SULFUR POTENTIAL OF AN H₂S/H₂ MIXTURE

1. Premises and conventions

• The gas is ideal. Species i has partial pressure p_i and chemical potential
  μ_i = μ_i°(T) + RT ln(p_i/p°), with p° = 1 bar.
• The gas contains H₂S, H₂, S₂ and an inert carrier such as argon. It reaches equilibrium in
  (1) H₂S = H₂ + ½ S₂.
• Metal and sulfide are pure solids. Their chemical potentials are taken as functions of T alone, so their activities are 1.
• Energies on the diagram are per mole of S₂. Per mole of S atoms they are half as large.
• r = p(H₂S)/p(H₂) is the ratio in the equilibrated gas. The ratio in the feed is r₀.

The sulfur potential is the chemical potential of S₂ relative to S₂ gas at p°:

  Π = μ(S₂) − μ°(S₂) = RT ln[p(S₂)/p°].   (2)

For reaction (1) the standard Gibbs energy and the equilibrium constant are

  ΔG₁° = μ°(H₂) + ½ μ°(S₂) − μ°(H₂S),  K = exp(−ΔG₁°/RT).   (3)

K is dimensionless and depends on T alone.

2. Equilibrium in the gas

Feed a moles of H₂S, b moles of H₂ and c moles of carrier, with a > 0, b ≥ 0, c ≥ 0 and no S₂. Hold T and the total pressure P fixed. After ξ moles of H₂S have dissociated, the amounts are

  H₂S: a − ξ
  H₂: b + ξ
  S₂: ξ/2
  total: N + ξ/2, where N = a + b + c.

The Gibbs energy is G = Σ n_i μ_i. Its derivative is

  dG/dξ = Σ μ_i dn_i/dξ + Σ n_i dμ_i/dξ.

The second sum vanishes. With p_i = n_i P/n and n = Σ n_i,

  Σ n_i dμ_i/dξ = RT Σ n_i [(1/n_i) dn_i/dξ − (1/n) dn/dξ] = RT (dn/dξ − dn/dξ) = 0.

The first sum gives

  dG/dξ = μ(H₂) + ½ μ(S₂) − μ(H₂S) = ΔG₁° + RT ln Q,   (4)

  Q = [(b + ξ)/(a − ξ)] · [(ξ/2)/(N + ξ/2) · P/p°]^½.

For 0 < ξ < a, b + ξ rises with ξ, a − ξ falls, and the S₂ fraction (ξ/2)/(N + ξ/2) rises. Hence Q rises strictly. It tends to 0 as ξ → 0 and to infinity as ξ → a. So dG/dξ has one zero and passes there from negative to positive: G has one minimum, at

  Q = K.   (5)

3. The sulfur pressure

In terms of partial pressures, (5) reads

  K = [p(H₂)/p(H₂S)] · [p(S₂)/p°]^½ = (1/r) [p(S₂)/p°]^½.

Multiply by r and square. Both sides are positive, so no root is gained or lost:

  p(S₂)/p° = K² r².   (6)

With pressures in bar and p° = 1 bar, the numerical form is p(S₂) = K² [p(H₂S)/p(H₂)]².

Consequences:

• At fixed T, a tenfold rise of r raises p(S₂) a hundredfold. The square comes from the coefficient ½ of S₂ in (1).
• At given T and equilibrium ratio r, neither P nor the carrier content enters (6).
• The choice of p° does not affect p(S₂). For a new standard pressure p′, each μ_i° gains RT ln(p′/p°). The gains of H₂ and H₂S cancel in (3), so ΔG₁° gains ½RT ln(p′/p°), and K′ = K (p°/p′)^½. Then K′² p′ = K² p°.

4. Feed ratio and equilibrium ratio

Equation (6) contains r. For b > 0 the feed ratio is r₀ = a/b, while

  r = (a − ξ)/(b + ξ) < r₀.

Thus K² r₀² p° is an upper bound on p(S₂). To bound the difference, define

  q = K² r₀² p°/P.

The S₂ fraction is p(S₂)/P < q. Let f = ξ/(2N). Then f/(1 + f) < q, and for q < 1

  ξ < 2Nq/(1 − q).   (7)

The ratio obeys

  r/r₀ = (1 − ξ/a)/(1 + ξ/b) > 1 − ξ/a − ξ/b.   (8)

The inequality in (8) follows from 1/(1 + y) > 1 − y for y > 0 and from (1 − x)(1 − y) > 1 − x − y for x, y > 0, with x = ξ/a < 1 and y = ξ/b. Equations (7) and (8) show when r₀ may replace r within a stated tolerance.

Pure H₂S (b = c = 0) shows why the distinction is needed. Here r₀ is infinite. Let α = ξ/a be the dissociated fraction. Squaring (5) gives

  K² = [α²/(1 − α)²] · [α/(2 + α)] · P/p°,

or

  α³/[(1 − α)² (2 + α)] = K² p°/P.   (9)

The equilibrium ratio r = (1 − α)/α is finite, and (6) then gives a finite p(S₂).

5. Lines of constant ratio

Take the logarithm of (6), multiply by RT and insert (3):

  Π = 2RT ln K + 2RT ln r = −2ΔG₁° + 2RT ln r.   (10)

At a given T, the curve for ratio r lies 2RT ln r above the curve for r = 1. This holds for any K(T).

Now add a premise: over the temperature range of the chart, the standard enthalpies and entropies of reaction are constant. With ΔG₁° = ΔH₁ − TΔS₁,

  Π = −2ΔH₁ + 2T(ΔS₁ + R ln r).   (11)

For each r this is a straight line in T. Its slope depends on r and its intercept does not. Extended to T = 0, all these lines meet at the pivot

  H: T = 0, Π = −2ΔH₁.

The pivot is an algebraic intercept of the straight lines; the gas model is not applied at T = 0.

Lines of constant p(S₂) have a different pivot. By (2), Π = RT ln[p(S₂)/p°] is a straight line through

  S: T = 0, Π = 0.

6. The nomographic scale

Draw a vertical scale at a temperature T_s. By (11), the line for ratio r meets it at

  Y(r) = −2ΔH₁ + 2T_s ΔS₁ + 2RT_s ln r.   (12)

Therefore Y(r) − Y(1) = (2RT_s ln 10) log₁₀ r. Marks for successive powers of ten in r are equally spaced by 2RT_s ln 10.

To read the ratio that belongs to a point (T, Π), draw the line from H through the point to the scale. Its ordinate there is

  Y = −2ΔH₁ + (T_s/T)(Π + 2ΔH₁).   (13)

Proof that the mark is the right one: by (11), Π + 2ΔH₁ = 2T(ΔS₁ + R ln r). Insert this into (13). The factor T cancels and (12) results. The scale reading is

  log₁₀ r = [Y − Y(1)]/(2RT_s ln 10).   (14)

7. Intersection with a sulfide line

Consider a metal M and its sulfide M_xS_y. Written for one mole of S₂, the reaction is

  (15) (2x/y) M + S₂ = (2/y) M_xS_y,  ΔG₂° = ΔH₂ − TΔS₂.

The solids have unit activity. The reaction Gibbs energy in the gas is therefore

  D = ΔG₂° − RT ln[p(S₂)/p°] = ΔG₂° − Π.   (16)

Let the gas supply be large enough that the reaction leaves its composition fixed. Then:

• Π > ΔG₂°: D < 0, and the metal tends to form the sulfide.
• Π = ΔG₂°: metal and sulfide coexist.
• Π < ΔG₂°: D > 0, and the sulfide tends to be reduced to metal.

On the diagram, ΔG₂°(T) is the sulfide line. A gas point above it favours sulfide and a gas point below it favours metal.

For the threshold ratio, insert (10) into Π = ΔG₂°:

  2RT ln r_eq = ΔG₂° + 2ΔG₁° = ΔG₃°,

  r_eq = exp[ΔG₃°/(2RT)].   (17)

ΔG₃° belongs to the sum of (15) and twice (1), in which S₂ cancels:

  (18) (2x/y) M + 2 H₂S = (2/y) M_xS_y + 2 H₂.

Its equilibrium constant is [p(H₂)/p(H₂S)]² = r_eq⁻² = exp(−ΔG₃°/RT), in agreement with (17).

From (10), (16) and (17), the reaction Gibbs energy at any other ratio is

  D = ΔG₃° − 2RT ln r = −2RT ln(r/r_eq).   (19)

8. Temperature at which a fixed ratio changes sides

Write ΔH₃ = ΔH₂ + 2ΔH₁ and ΔS₃ = ΔS₂ + 2ΔS₁. Both are constant by the premise of section 5. Equation (19) becomes

  D = ΔH₃ − T(ΔS₃ + 2R ln r).   (20)

Suppose ΔH₃ < 0 and ΔS₃ + 2R ln r < 0. Then D rises with T and vanishes at the positive temperature

  T* = ΔH₃/(ΔS₃ + 2R ln r).   (21)

Below T* the gas favours sulfide; above T* it favours metal. The threshold ratio moves with temperature as

  d ln r_eq/dT = d/dT [ΔH₃/(2RT) − ΔS₃/(2R)] = −ΔH₃/(2RT²).   (22)

For ΔH₃ < 0 it rises: a hotter metal tolerates a larger H₂S/H₂ ratio.

9. Numerical illustration: a model nickel contact at 800 K

Model. A nickel film can turn into one sulfide, assumed to be Ni₃S₂:

  3 Ni + S₂ = Ni₃S₂.

This is (15) with x = 3 and y = 2. All four thermochemical parameters are assumed:

  ΔH₁ = 90 kJ/mol,  ΔS₁ = 50 J/(mol K)
  ΔH₂ = −330 kJ/mol,  ΔS₂ = −160 J/(mol K)

The results below are those of this model.

Feed. The total pressure is 1 bar, with 10 Pa of H₂S, 10 kPa of H₂ and argon as the remainder. Thus r₀ = 0.00100.

Step 1, gas constant of equilibrium.
  ΔG₁° = 50 kJ/mol
  K = 5.44 × 10⁻⁴

Step 2, feed correction. Equations (7) and (8) show that r lies below r₀ by a fraction smaller than the chosen tolerance 10⁻⁸. The corresponding fraction for p(S₂) is smaller than twice this, because (1 − ε)² > 1 − 2ε for ε > 0. The values below use r = r₀.

Step 3, sulfur potential of the gas, from (6) and (2).
  p(S₂) = 2.96 × 10⁻¹³ bar
  Π = −192 kJ/mol

Step 4, sulfide line and coexistence pressure.
  ΔG₂° = −202 kJ/mol
  p(S₂) at coexistence = 6.47 × 10⁻¹⁴ bar

Step 5, threshold ratio, from (17).
  ΔG₃° = −102 kJ/mol
  r_eq = 4.68 × 10⁻⁴

Step 6, the same threshold from the nomographic scale. Place the scale at T_s = 1000 K. The pivot H is at −180 kJ/mol. The line from H through the sulfide line at 800 K meets the scale at Y = −208 kJ/mol. The mark for r = 1 is at −80 kJ/mol, and one power of ten spans 38.3 kJ/mol. Equation (14) gives log₁₀ r = −3.33, hence r = 4.68 × 10⁻⁴, as in step 5.

Step 7, verdict. Since r₀ > r_eq, the gas point lies above the sulfide line:
  D = −10.1 kJ/mol per mole of S₂.
The model contact tends to sulfidize. With p(H₂) held at 10 kPa, metal is favoured when the equilibrated gas has p(H₂S) below r_eq p(H₂) = 4.68 Pa. With the feed ratio kept instead, (21) gives T* = 858 K, above which metal is favoured.

The plot below shows the sulfur potential of the gas for successive powers of ten in r, together with the sulfide line, all with the assumed enthalpies and entropies held constant. The gas lines, extended algebraically to T = 0, fan out from the pivot H at −180 kJ/mol and are equally spaced at any given temperature. The line for the feed ratio r₀ = 0.00100 lies above the sulfide line up to T* = 858 K and below it at higher temperature.

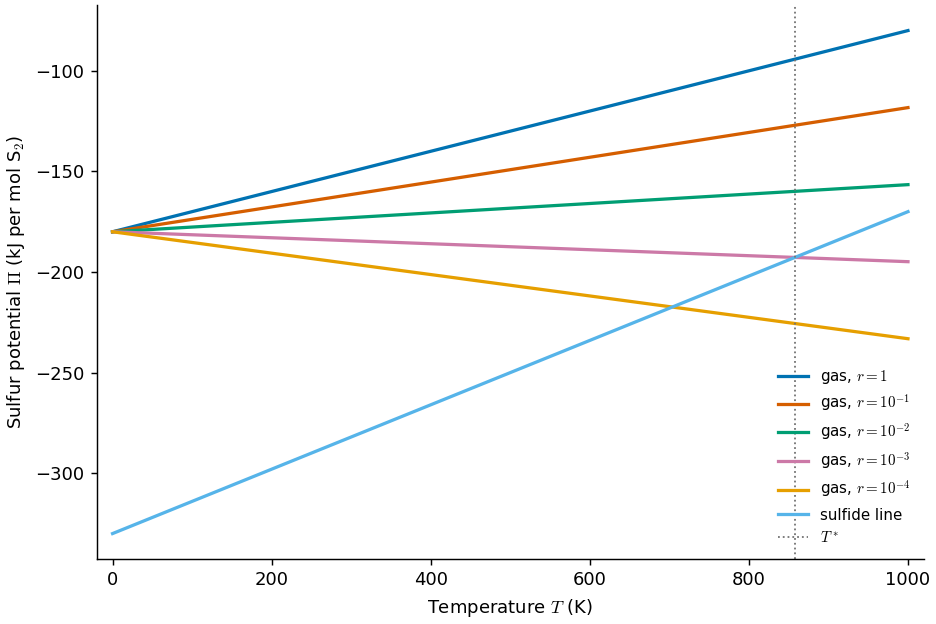

